# Where to take the second noise reading

Ifeoma and Mateo want to know whether flicker noise in a saturated transistor comes from carriers trapped in the oxide (number fluctuation) or from fluctuating mobility. They have a model calculation for a device at 400 K, with parameters close to those of a high-k silicon transistor. The mobility model's Hooge parameter $\alpha_H$ was set so that both models agree at an overdrive of 0.8 V. Only a second overdrive can separate them.

**Ifeoma:** Panel (a) says go down. At the left edge, the teal and orange lines are a factor of 5 to 6 apart; at the right edge, less than 3. I'd take the second reading at 0.15 V.

**Mateo:** I read the same panel as saying go up, to 2 V. The spectrum analyser never sees teal or orange alone. Add the grey dotted line to each, then compare.

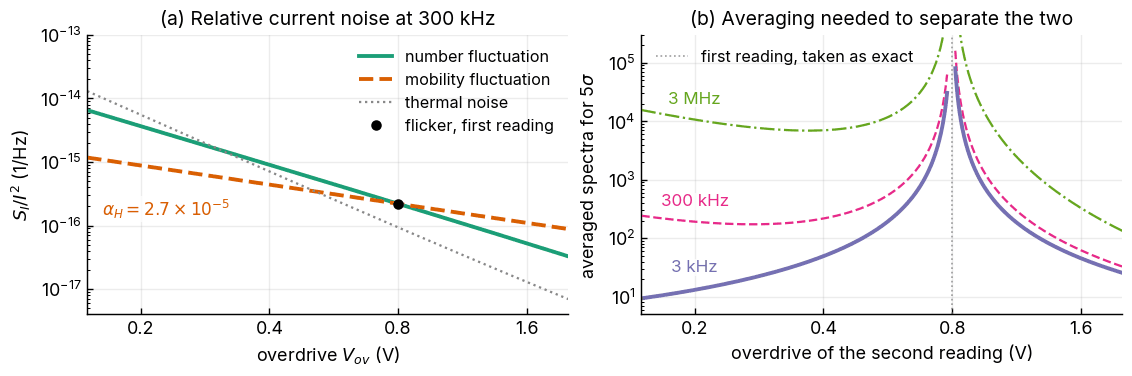

**Ifeoma:** At 0.15 V, in units of $10^{-15}$/Hz, I read 6.5 for number fluctuation, 1.2 for mobility fluctuation and 13 for thermal noise. The totals are 19.5 and 14.2, a ratio of only 1.4.

**Mateo:** At 2 V the dotted line is far below both, and the totals still differ by a factor of about 2.4. Now follow the magenta curve in panel (b) to its two ends. That's the price of each choice at 300 kHz.

**Ifeoma:** The right end is clearly cheaper. And the left branch has a shallow minimum, so going further down eventually makes things worse. The slopes in (a) explain it: relative thermal noise falls roughly as $V_{ov}^{-3}$, number fluctuation as $V_{ov}^{-2}$, mobility fluctuation as $V_{ov}^{-1}$. Going down, the thermal part outgrows the very difference I'm after. At 300 kHz, you're right.

## Changing the frequency

**Ifeoma:** But we can choose the frequency. Flicker goes as $1/f$, while thermal noise is white. At 3 kHz, teal and orange both rise by two decades and the dotted line stays put.

**Mateo:** Then compare the ends of the blue curve. Their order is reversed: 0.15 V is now the cheaper end.

**Ifeoma:** On paper. But the curves assume strong inversion, and 0.15 V is only about four times the thermal voltage, 34 mV at 400 K. That close to threshold, the real transconductance per unit current falls short of the formula, and the teal line would flatten. I'd move up to 0.3 V, almost nine thermal voltages. The blue curve there reads about 25 spectra, the same as at 2 V.

**Mateo:** What would we expect to see?

**Ifeoma:** Take the total $S_I/I^2$, the current noise density over the squared current, at 0.3 V and divide it by the total at 0.8 V. At 3 kHz, number fluctuation gives

$$\frac{1.62\times10^{-13}+0.017\times10^{-13}}{2.21\times10^{-14}}\approx 7.4,$$

and mobility fluctuation gives

$$\frac{0.588\times10^{-13}+0.017\times10^{-13}}{2.21\times10^{-14}}\approx 2.7.$$

The second term in each numerator is thermal noise.

**Mateo:** How many spectra? Panel (b) takes the first reading as exact, and ours won't be.

**Ifeoma:** With equal averaging at both overdrives, the variances add, so $5\sigma$ needs twice the plotted count at each, about 50. I'd take 100 independent spectra at each. That gives 10% scatter per reading and about 14% on the ratio, or $7\sigma$ between the two predictions.

**Mateo:** A 10 mV threshold error would change the 7.4 by only about 4%, but no averaging removes it. We should extract the threshold at 400 K, on the same device.

## A third point with a different job

**Mateo:** I'd still keep 2 V in the plan. A trapped charge can also scatter the remaining carriers. The teal line leaves that out, and for traps whose charge adds to the scattering, the extra term grows with overdrive and flattens the line towards the orange one.

**Ifeoma:** Then 2 V alone could make trapping look like mobility fluctuation. That breaks the tie in cost: the extra term changes less between 0.8 and 0.3 V than between 0.8 and 2 V, so the low reading is the safer test.

**Mateo:** So: 0.3, 0.8 and 2 V, all at 3 kHz, with the measured thermal floor subtracted. A slope near $-2$ throughout supports number fluctuation; near $-1$ throughout supports mobility fluctuation with constant $\alpha_H$.

**Ifeoma:** And if it's steep below 0.8 V but shallower above, we fit trapping with correlated scattering before we call it a mixture of the two.

Timing: the calculation behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
